\textbf{Student.} You want a capacitor with a layer in it whose field points against its own displacement. Its slope $dE/dD$ is negative. Why may I write down an equation of state for such a layer at all?

\textbf{Lecturer.} Because the charge on the plates can hold it in place. Let me fix the premises first. Two flat layers fill the space between two plane metal plates: a ferroelectric layer of thickness $t_f$ and a linear dielectric of thickness $t_d$ and relative permittivity $k_d>0$. Thicknesses and temperature are fixed. All fields are uniform within each layer and normal to it. There is no free charge inside the layers or at their interface, and the plates are ideal conductors. SI units are used, and charges, energies and capacitances are per unit plate area.

\textbf{Student.} And the signs?

\textbf{Lecturer.} The first plate carries $\sigma$, the second $-\sigma$. Fields are counted positive from the first plate to the second, and $V$ is the potential of the first plate minus that of the second. Gauss's law at the plate gives $D=\sigma$, and the absence of free charge makes $D$ the same in both layers. So one number, $D$, describes the charge and both displacements.

\textbf{Student.} That still leaves my question. Where does a negative slope come from?

\textbf{Lecturer.} From a Landau model of the ferroelectric below its transition. I take a temperature at which the quadratic coefficient of its energy is negative, and call it $-a/2$ with $a>0$. For small polarisation $P$ the free energy density, field energy included, is
\begin{equation}
u(P,D)=-\frac{a}{2}P^2+\frac{(D-P)^2}{2\varepsilon_0}.
\label{eq:landau}
\end{equation}
The second term is $\varepsilon_0E_f^2/2$, because $D=\varepsilon_0E_f+P$. Now hold $D$ fixed and let $P$ relax. Setting $\partial u/\partial P=0$ gives
\begin{equation}
-aP=\frac{D-P}{\varepsilon_0}=E_f ,
\qquad P=\frac{D}{1-\varepsilon_0a}.
\end{equation}
Insert this $P$ into $E_f=-aP$:
\begin{equation}
E_f=-A\,D,\qquad A=\frac{a}{1-\varepsilon_0a}.
\label{eq:law}
\end{equation}

\textbf{Student.} You found a stationary point. With a negative coefficient in front of $P^2$, I suspect a maximum.

\textbf{Lecturer.} Check the second derivative at fixed $D$:
\begin{equation}
\frac{\partial^2u}{\partial P^2}=\frac{1}{\varepsilon_0}-a .
\end{equation}
It is positive for $\varepsilon_0a<1$, which I add to the premises. The same inequality makes $A$ positive. So at fixed charge the relaxed state is a minimum with respect to uniform changes of $P$, and the negative slope in (\ref{eq:law}) belongs to a sequence of states that can be traversed by controlling the charge.

\textbf{Student.} Fine, at fixed charge. What does the voltage do?

\textbf{Lecturer.} It is the sum of field times thickness. The dielectric has $E_d=D/(\varepsilon_0k_d)$, so
\begin{equation}
V=E_ft_f+E_dt_d=\left(\frac{t_d}{\varepsilon_0k_d}-A\,t_f\right)D .
\label{eq:volt}
\end{equation}
The capacitance is $C=d\sigma/dV=dD/dV$, hence
\begin{equation}
\frac1C=s,\qquad s=s_d-A\,t_f,\qquad s_d=\frac{t_d}{\varepsilon_0k_d}=\frac{1}{C_d}.
\label{eq:cap}
\end{equation}
Here $C_d$ is the capacitance of the dielectric alone, with the same thickness $t_d$ between the same plates.

\textbf{Student.} I object. Capacitors in series give less than the smallest of them. You are about to tell me that this one gives more.

\textbf{Lecturer.} The rule you quote has a premise. Reciprocal capacitances add in series, and if every term is positive, the sum is larger than each term, so the total capacitance is smaller than each one. Here the ferroelectric contributes $-A\,t_f$, which is negative. The addition stays, and the conclusion drawn from positive terms goes.

\textbf{Student.} Then let me make $t_f$ very large. The right-hand side of (\ref{eq:cap}) turns negative and I have a negative capacitance at my terminals.

\textbf{Lecturer.} Equation (\ref{eq:cap}) lists stationary states. Whether the system stays in one depends on what is connected to the plates. Take a source that fixes $V$. We need the function that a spontaneous process lowers.

\textbf{Student.} The energy of the layers, surely.

\textbf{Lecturer.} Not by itself, since the source does work. When charge $d\sigma$ passes through it, the source supplies $V\,d\sigma$. At fixed temperature the second law says that the free energy $F$ of the layers obeys $dF\le V\,d\sigma$ in a spontaneous process. With $V$ constant and $\sigma=D$, this reads $dG\le0$ for
\begin{equation}
G(D)=F(D)-VD .
\label{eq:G}
\end{equation}
A stable state is a minimum of $G$.

\textbf{Student.} And $F$?

\textbf{Lecturer.} Charge the plates slowly, with $P$ relaxed at each step. The reversible work equals the rise of $F$:
\begin{equation}
F(D)-F(0)=\int_0^D\left(t_fE_f+t_dE_d\right)dD'
=\frac12\left(s_d-A\,t_f\right)D^2 .
\end{equation}
Choose $F(0)=0$. Then
\begin{equation}
G(D)=\frac{s}{2}D^2-VD,\qquad
\frac{dG}{dD}=sD-V,\qquad
\frac{d^2G}{dD^2}=s .
\label{eq:second}
\end{equation}
The vanishing first derivative returns (\ref{eq:volt}). The second derivative is the reciprocal capacitance. For $V=0$ the stationary state is $D=0$, the zero-charge state. It is a minimum for $s>0$ and a maximum for $s<0$. Within the linear law (\ref{eq:law}), stability therefore means
\begin{equation}
A\,t_f<\frac{t_d}{\varepsilon_0k_d}.
\label{eq:stab}
\end{equation}
At equality $G$ is flat for $V=0$, and the state is neutral.

\textbf{Student.} You slipped $P$ out of the story before testing stability. Suppose $P$ and $D$ move together in some direction that you never looked at.

\textbf{Lecturer.} Then keep both. At $V=0$ the energy of the bilayer is $g(P,D)=t_fu(P,D)+s_dD^2/2$. Write $m=1-\varepsilon_0a$ and complete the square in $P$:
\begin{equation}
g(P,D)=\frac{t_f\,m}{2\varepsilon_0}\left(P-\frac{D}{m}\right)^2
+\frac12\left(s_d-\frac{a\,t_f}{m}\right)D^2 .
\label{eq:square}
\end{equation}
To verify it, expand: the terms in $P^2$ and $PD$ match at once, and the $D^2$ terms of the ferroelectric match because $1-1/m=-\varepsilon_0a/m$. Since $a/m=A$, the second bracket is $s$. With $m>0$, the form is positive for every nonzero pair $(P,D)$ if and only if $s>0$. No direction has been missed.

\textbf{Student.} An energy maximum tells me that something can happen. It does not tell me that it will.

\textbf{Lecturer.} Put a resistance $r>0$, multiplied by the plate area, in series with the source, and let $P$ follow $D$ without delay. With the source at zero voltage, the drop across the resistor and the voltage of the bilayer add to zero:
\begin{equation}
r\frac{dD}{dt}+sD=0,\qquad D(t)=D(0)\,e^{-st/r}.
\label{eq:decay}
\end{equation}
For $s>0$ a small charge decays. For $s<0$ it grows, and its sign is that of the initial disturbance. This growth is the start of uniform switching.

\textbf{Student.} So the terminal capacitance never gets to be negative in a stable state at fixed voltage.

\textbf{Lecturer.} Under these premises, yes: the quantity that must be positive for stability is $1/C$ itself. Now the enhancement. Define
\begin{equation}
x=\frac{A\,t_f}{s_d}=\frac{A\,t_f\,\varepsilon_0k_d}{t_d},\qquad
\frac{C}{C_d}=\frac{1}{1-x}.
\label{eq:gain}
\end{equation}
A ferroelectric layer of nonzero thickness has $x>0$, and stability requires $x<1$. In that interval $0<1-x<1$, hence $C>C_d$. As $x$ approaches 1 from below, $C$ grows without bound in the linear law.

\textbf{Student.} The comparison looks unfair. Your bilayer is thicker. Compare it with a dielectric that fills the whole gap.

\textbf{Lecturer.} That dielectric has capacitance $\varepsilon_0k_d/(t_d+t_f)$, which is less than $\varepsilon_0k_d/t_d=C_d$. The stable bilayer exceeds $C_d$, so it exceeds your thicker dielectric as well.

\textbf{Student.} Then there is the energy. More charge at the same voltage, from a passive stack. Who pays?

\textbf{Lecturer.} Follow the voltages. From $D=CV$,
\begin{equation}
V_d=s_dD=\frac{V}{1-x},\qquad
V_f=-A\,t_fD=-\frac{x}{1-x}V .
\label{eq:div}
\end{equation}
They add up to $V$. The dielectric sees more than the applied voltage, and the ferroelectric supplies the difference with the opposite sign. Charging slowly from zero, the dielectric gains $s_dD^2/2$ while the ferroelectric changes its energy by $-A\,t_fD^2/2$. The net gain is
\begin{equation}
\frac12\left(s_d-A\,t_f\right)D^2=\frac12CV^2 ,
\end{equation}
which is the work delivered at the terminals on that slow path. The ferroelectric gives up free energy that it had at $P=0$, and on discharge it takes the same amount back. Over the closed reversible cycle the net work is zero.

\textbf{Student.} My plates are not ideal. Suppose that they screen the charge over a finite depth.

\textbf{Lecturer.} Model the two electrode regions together by a voltage drop $s_eD$ with a constant $s_e>0$. It enters (\ref{eq:volt}) as one more term:
\begin{equation}
\frac1C=s_d+s_e-A\,t_f .
\label{eq:elec}
\end{equation}
The energy gains $s_eD^2/2$, so stability now requires $A\,t_f<s_d+s_e$. The permitted ferroelectric thickness rises. At a given thickness within the earlier limit, however, $C$ falls. And $C>C_d$ now needs $A\,t_f>s_e$ in addition, because the ferroelectric must first offset the electrodes. I return to $s_e=0$ from here on.

\textbf{Student.} All of this is a parabola. Switching is a large excursion. How can a second derivative at $D=0$ rule it out?

\textbf{Lecturer.} In general it cannot, and the result has to be read accordingly. Extend the field law. If the layer is symmetric under reversal of $D$, odd powers remain. Take
\begin{equation}
E_f=-A\,D+B\,D^3+\Gamma D^5 .
\end{equation}
Integrating as before, at $V=0$,
\begin{equation}
G(D)=\frac{s}{2}D^2+\frac{t_fB}{4}D^4+\frac{t_f\Gamma}{6}D^6 .
\label{eq:six}
\end{equation}
First let $B>0$ and $\Gamma=0$. For $s>0$ both terms are positive away from $D=0$. The zero-charge state is then the lowest uniform state, and large excursions are covered too. At $s=0$ the quartic term keeps it a minimum, although $1/C$ vanishes there.

\textbf{Student.} And if $B$ is negative?

\textbf{Lecturer.} Take $B=-b$ with $b>0$ and $\Gamma>0$. Put $y=D^2$ and divide by $y$:
\begin{equation}
\frac{G}{y}=\frac{s}{2}-\frac{t_fb}{4}y+\frac{t_f\Gamma}{6}y^2 .
\end{equation}
The right-hand side is smallest at $y=3b/(4\Gamma)$, where it equals $s/2-3t_fb^2/(32\Gamma)$. So the zero-charge state is the unique lowest uniform state if and only if
\begin{equation}
s>\frac{3\,t_f\,b^2}{16\,\Gamma}.
\label{eq:global}
\end{equation}
For $s$ between zero and this bound, the state resists small uniform disturbances but a polarised state lies lower. Condition (\ref{eq:stab}) secures the first kind of stability. Condition (\ref{eq:global}) is the stronger demand.

\textbf{Student.} Suppose I overshoot the limit with $B>0$ and $\Gamma=0$. Where does the charge go?

\textbf{Lecturer.} Set $s=-w$ with $w>0$. Then $dG/dD=-wD+t_fBD^3$ vanishes at
\begin{equation}
D_\pm=\pm\sqrt{\frac{w}{t_fB}},\qquad
\left.\frac{d^2G}{dD^2}\right|_{D_\pm}=-w+3w=2w .
\label{eq:after}
\end{equation}
Both states are minima, with positive small-signal capacitance $1/(2w)$. The bilayer has switched to one of two charged states at zero voltage.

\textbf{Student.} One more complaint. You kept everything uniform. The layer might split into regions of opposite polarisation.

\textbf{Lecturer.} Uniformity was a premise, and the result carries it. Admitting nonuniform disturbances adds directions in which $G$ might fall, and it removes none. If $s<0$, the uniform direction already leads downhill, so $s\ge0$ remains necessary. That $s>0$ suffices has been shown for small uniform disturbances, and for no wider class.

\textbf{Student.} How closely must I control the thickness, if I want a large gain?

\textbf{Lecturer.} Differentiate $C=1/(s_d-A\,t_f)$ at fixed $t_d$:
\begin{equation}
\frac{t_f}{C}\frac{dC}{dt_f}=\frac{A\,t_f}{s_d-A\,t_f}=\frac{x}{1-x}=\frac{C}{C_d}-1 .
\label{eq:sens}
\end{equation}
The relative error of $t_f$ is multiplied by the gain minus one. The limiting thickness itself follows from (\ref{eq:stab}):
\begin{equation}
t_f^{\,\max}=\frac{t_d}{\varepsilon_0k_dA}.
\label{eq:tmax}
\end{equation}

\textbf{Student.} Now give me numbers. BaTiO$_3$ on SrTiO$_3$, below the BaTiO$_3$ transition.

\textbf{Lecturer.} For SrTiO$_3$ I take the compiled room-temperature static dielectric constant $k_d=310$ (Hong 2013), and as a premise I assign this bulk value to a layer of thickness $t_d=5$ nm. The BaTiO$_3$ layer is represented by the linear law with an assumed coefficient $A=0.05\ \mathrm{V\,m^2\,C^{-1}\,nm^{-1}}$, and its thickness is $t_f=25$ nm. The capacitances below are therefore those of the model.

\textbf{Student.} The two terms first, please.

\textbf{Lecturer.} They are
\begin{equation}
s_d=1.82\ \mathrm{V\,m^2\,C^{-1}},\qquad
A\,t_f=1.25\ \mathrm{V\,m^2\,C^{-1}} .
\end{equation}
The second is smaller, so the zero-charge state is stable against small uniform disturbances. The ratio is $x=0.686$. The dielectric alone has $C_d=0.549\ \mathrm{F\,m^{-2}}$, and the bilayer has
\begin{equation}
C=1.75\ \mathrm{F\,m^{-2}},\qquad \frac{C}{C_d}=3.19.
\end{equation}

\textbf{Student.} And inside, with 10 mV applied?

\textbf{Lecturer.} Using the linear law at this amplitude, $D=0.0175\ \mathrm{C\,m^{-2}}$. The dielectric drops $V_d=31.9$ mV and the ferroelectric $V_f=-21.9$ mV, which add up to the applied voltage.

\textbf{Student.} How far am I from the edge?

\textbf{Lecturer.} Equation (\ref{eq:tmax}) puts the limit at $t_f^{\,\max}=36.4$ nm. At your chosen thickness, the factor in (\ref{eq:sens}) is 2.19. If you instead made the ferroelectric layer 40 nm thick, $s$ would be $-0.178\ \mathrm{V\,m^2\,C^{-1}}$. It is negative, and at fixed zero voltage a small uniform charge would grow according to (\ref{eq:decay}).

The capacitance of the bilayer climbs ever more steeply as $t_f$ approaches its limit, while that of your thicker dielectric, which fills the whole gap, falls. Both are plotted against $t_f$ within the stable range, with $t_d=5$ nm, $k_d=310$ and $A=0.05\ \mathrm{V\,m^2\,C^{-1}\,nm^{-1}}$ held fixed. They start together from $C_d$, the horizontal line, and the vertical line marks your chosen thickness of 25 nm.

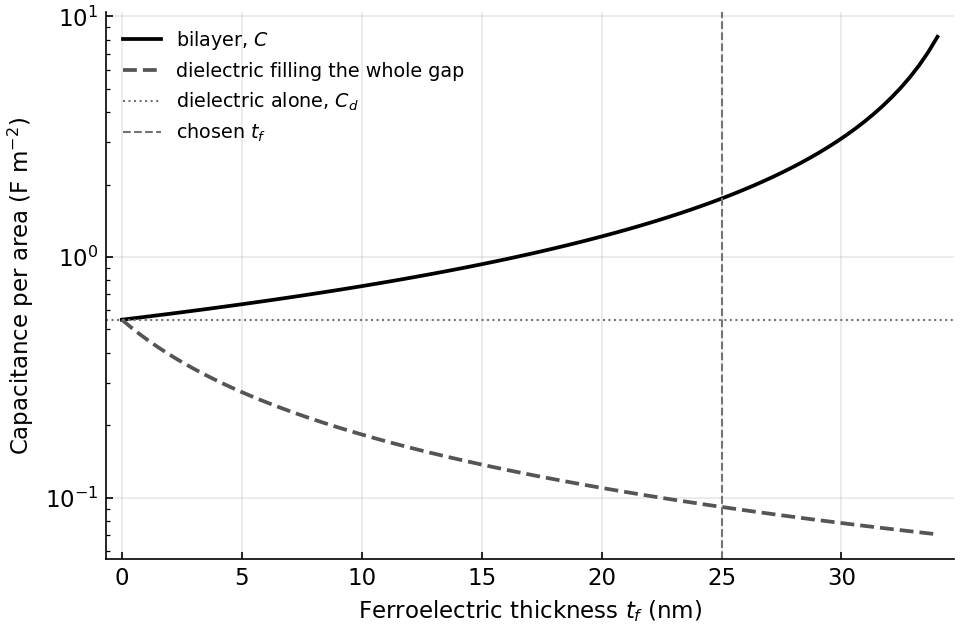

